Absorption ceiling on measured resist contrast

Result

A positive resist film of thickness D absorbs the exposing light with coefficient α, and its development rate is proportional to the local dose to the power g. Let S be the magnitude of the slope of the remaining thickness fraction against ln E, taken at the dose that just clears the film. Then

S = [1 − exp(−αgD)] / (αD).

S tends to g when αD → 0 at fixed g. For every finite g it stays below 1/(αD), which is the absorption ceiling.

1. Premises and conventions

Depth z runs from the top surface, z = 0, to the substrate, z = D. The exposed area is uniform, and development moves a flat front straight down.

(a) Light. The local dose is E exp(−αz), where E is the dose just inside the top surface. The coefficient α > 0 is defined with base e. It is the same at all depths and does not change during exposure, so the model contains no bleaching and no standing waves.

(b) Rate. At a point with local dose E₁ the developer removes resist at the rate R₁. At any other local dose the rate is R₁ × (local dose/E₁)^g, with g > 0. Together with (a) this gives

R(z) = R₁ (E/E₁)^g exp(−gαz).   (1)

(c) Development. Removal starts at time 0 at the top surface. The front at depth z moves at the speed R(z), with no delay and no explicit dependence on time. All doses get the same development time t, and all films start with the same thickness D.

The remaining thickness fraction is f = 1 − z/D while the front is at z ≤ D, and f = 0 after the front has reached the substrate. The clearing dose Ec is the dose at which the front reaches z = D exactly at time t. Above Ec the curve is flat, so the slope at clearing means the derivative taken from the low-dose side:

S = −df/d(ln E) at E → Ec from below.

If a fixed fraction of the incident dose enters the film, then ln(incident dose) differs from ln E by a constant, and the slope is the same. If the horizontal axis is log₁₀ E, one unit on it equals ln 10 units of ln E, so the slope and its ceiling are both multiplied by ln 10.

2. How deep the front gets

The front obeys dz/dt = R(z). Separating the variables, the time needed to reach depth z is the integral of dz′/R(z′) from 0 to z. Inserting (1):

t = [1 / (R₁ (E/E₁)^g)] ∫₀ᶻ exp(gαz′) dz′
  = [exp(gαz) − 1] / [gα R₁ (E/E₁)^g].

Collect the dose and the time in one dimensionless quantity,

u = gα R₁ t (E/E₁)^g.   (2)

The arrival condition then reads

exp(gαz) = 1 + u,   (3)

and the depth reached at time t is

z = ln(1 + u) / (gα).   (4)

For doses up to Ec the remaining thickness fraction is therefore

f = 1 − ln(1 + u) / (gαD).   (5)

3. Slope at any dose up to clearing

Development time is fixed, so u varies with the dose as E^g, and du/d(ln E) = gu. Differentiating (5) with the chain rule:

−df/d(ln E) = [1/(gαD)] × [1/(1 + u)] × gu
            = [1/(αD)] × u/(1 + u).   (6)

The factor g from the rate law cancels the g in the denominator of (5). What remains of g sits inside u.

The fraction u/(1 + u) = 1 − 1/(1 + u) grows with u, and u grows with E. The curve therefore steepens all the way to clearing, and S is the largest slope magnitude on it.

4. Slope at clearing

At E = Ec the front is at z = D, so (3) gives 1 + u = exp(gαD). Hence

u/(1 + u) = 1 − 1/(1 + u) = 1 − exp(−gαD).

Inserting this in (6) gives the result:

S = [1 − exp(−αgD)] / (αD).   (7)

The quantities R₁, E₁ and t have dropped out. They enter the clearing dose, which follows from (2) with u = exp(gαD) − 1:

Ec = E₁ { [exp(gαD) − 1] / (gα R₁ t) }^(1/g).   (8)

A longer development time lowers Ec and leaves S unchanged, provided the slope is evaluated at the new clearing dose.

5. Where the ceiling comes from

The same slope follows from a shift argument, which shows what each term means.

Raise ln E by a small amount δ. The local dose becomes E exp(δ − αz) = E exp[−α(z − δ/α)]. The whole rate profile has moved down by δ/α: the new rate at depth z is the old rate at depth z − δ/α, with (1) continued above the old surface.

In coordinates that move with the profile, the front now starts a distance δ/α above the old surface. It has to cross this extra layer first. To first order in δ the crossing takes the time δ/[αR(0)]. That time is missing at the end of development, when the front moves at the speed R(z), so the front falls short by R(z)δ/[αR(0)]. Back in film coordinates the front has gained

δz = (δ/α) [1 − R(z)/R(0)].   (9)

By (1), R(z)/R(0) = exp(−gαz). Dividing by δD and letting z → D returns (7).

The first term of (9) is the shift of the dose profile. One unit of ln E moves every surface of equal local dose down by 1/α, which is the fraction 1/(αD) of the film thickness. This shift contains no g. The second term is the cost of crossing the extra layer, and it makes the gain smaller than the shift. A larger g reduces this cost, but it does not change the shift.

A second reading of S uses the mean speed of the front. At clearing this speed is D/t. From (1) and (2), u = gαt R(0), and (3) gives 1 + u = exp(gαD) = R(0)/R(D). Equation (6) then becomes

S = g × R(D) / (D/t).   (10)

The slope equals g times the speed at the substrate divided by the mean speed. In an absorbing film the front is slowest at the substrate, so this ratio is below 1 and S is below g.

6. Limits and bounds

Write (7) as an integral over the relative depth v = z/D:

S = g ∫₀¹ exp(−gαD v) dv.   (11)

Carrying out the integral gives back (7). Four properties follow from these two forms.

Transparent film. For 0 ≤ v ≤ 1 the integrand in (11) lies between exp(−gαD) and 1. Therefore

g exp(−gαD) < S < g.

As αD → 0 at fixed g, the lower bound tends to g, and so does S.

Ceiling. In (7) the exponential is positive, so the numerator is smaller than 1 and

S < 1/(αD).

As g → ∞ at fixed αD, the exponential vanishes and S tends to 1/(αD). The ceiling is thus approached as closely as desired, but it is not reached at any finite g.

Dependence on g. Differentiating (7) gives dS/dg = exp(−αgD). This is positive, so a larger g raises the slope. It also falls with g, so each further equal step in g brings less than the one before.

Dependence on absorption. The integrand in (11) decreases with αD at every v > 0. A lower absorption coefficient or a thinner film therefore raises S at fixed g.

The transparent limit and the ceiling of (7) appear together when S is plotted against αD on logarithmic axes, with g held at 2, 4 and 8. Towards small αD each curve levels off at its own g. Towards large αD the curves merge and follow the ceiling 1/(αD) from below, so that a larger g hardly raises the slope there.

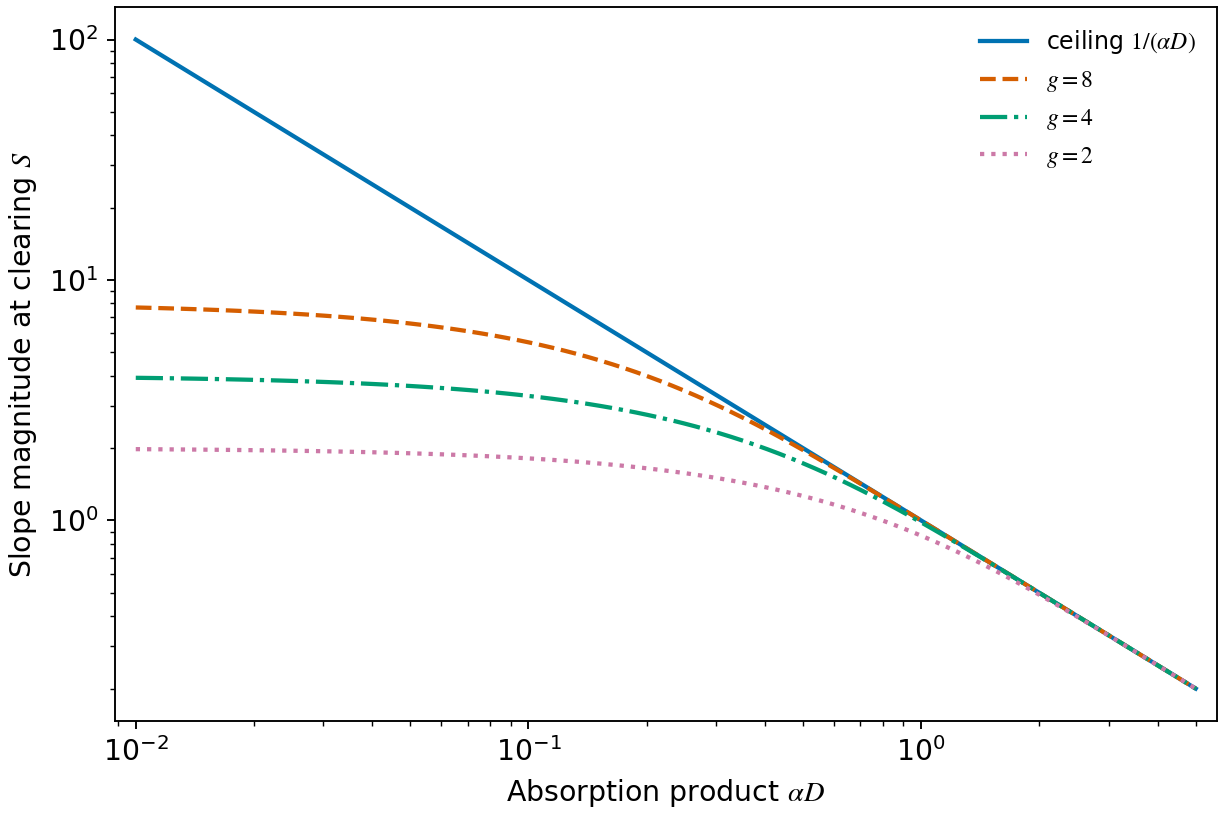

7. Contrast read from two doses

Take two doses Ea < Eb with remaining fractions fa and fb, and define the chord slope

C = (fa − fb) / ln(Eb/Ea).

If Eb ≤ Ec, the mean value theorem says that C equals the slope magnitude (6) at some dose between Ea and Eb. That dose is below Ec, and the slope grows with dose up to Ec, so C < S.

If Ea < Ec < Eb, then fb = 0. The drop in f is the same as between Ea and Ec, but it is divided by a larger logarithm, so C is smaller than the chord slope from Ea to Ec. If both doses are at or above Ec, then C = 0.

In all three cases C < S < 1/(αD). Under premises (a) to (c), the ceiling holds for every pair of doses as well as for the tangent at clearing.

8. Getting g back from a measured slope

Solving (7) for g gives

g = −ln(1 − αDS) / (αD).   (12)

This requires αDS < 1. A reading with αDS ≥ 1 is incompatible with the premises or with the values used for α and D.

With α and D held fixed, (12) gives dg/dS = 1/(1 − αDS) = exp(gαD). To first order, a relative error in S thus becomes a relative error in g that is larger by the factor

A = (S/g) exp(gαD) = [exp(gαD) − 1] / (gαD).   (13)

The power series of the exponential gives A = 1 + gαD/2 + (gαD)²/6 + …, with all terms positive. A tends to 1 for a transparent film and grows with gαD. The closer S lies to its ceiling at fixed αD, the more precisely it has to be measured to yield g.

9. Numerical illustration: a thick novolac-type film at i-line

Consider a model positive resist of the novolac type, D = 10 µm thick and exposed at i-line. The assumed parameters are α = 0.08 µm⁻¹, g = 4, and a development rate R₁ = 0.1 µm/s at the local dose E₁ = 200 mJ/cm². The development time is t = 120 s. The numbers below are results of this model.

Slope and ceiling. The product αD is 0.80, and gαD is 3.2. Equation (7) gives

S = 1.20 per unit of ln E,

against a ceiling of 1/(αD) = 1.25. In the transparent limit the slope would be g = 4. On a log₁₀ E axis the slope is 2.76 and its ceiling is 2.88.

Clearing dose. Equation (8) gives Ec = 315 mJ/cm². At this dose the front starts at 0.613 µm/s and arrives at the substrate at 0.0250 µm/s, while its mean speed is D/t = 0.0833 µm/s. Equation (10) then gives S = 1.20, in agreement with (7).

Two-dose reading. At a dose of 0.8 Ec, equation (5) leaves the fraction f = 0.261, or 2.61 µm of resist. The chord from this point to clearing has the slope C = 1.17, which is below S.

Reading g from the slope. The factor in (13) is A = 7.35. To first order, an error of 1 percent in S becomes an error of 7.35 percent in the inferred g.

Two ways to raise the slope. Doubling g at the same α gives S = 1.25, a gain of 4.1 percent. Halving α at the original g gives S = 2.00, a gain of 66 percent. In this model film, halving the absorption coefficient raises the slope more than doubling the rate exponent does.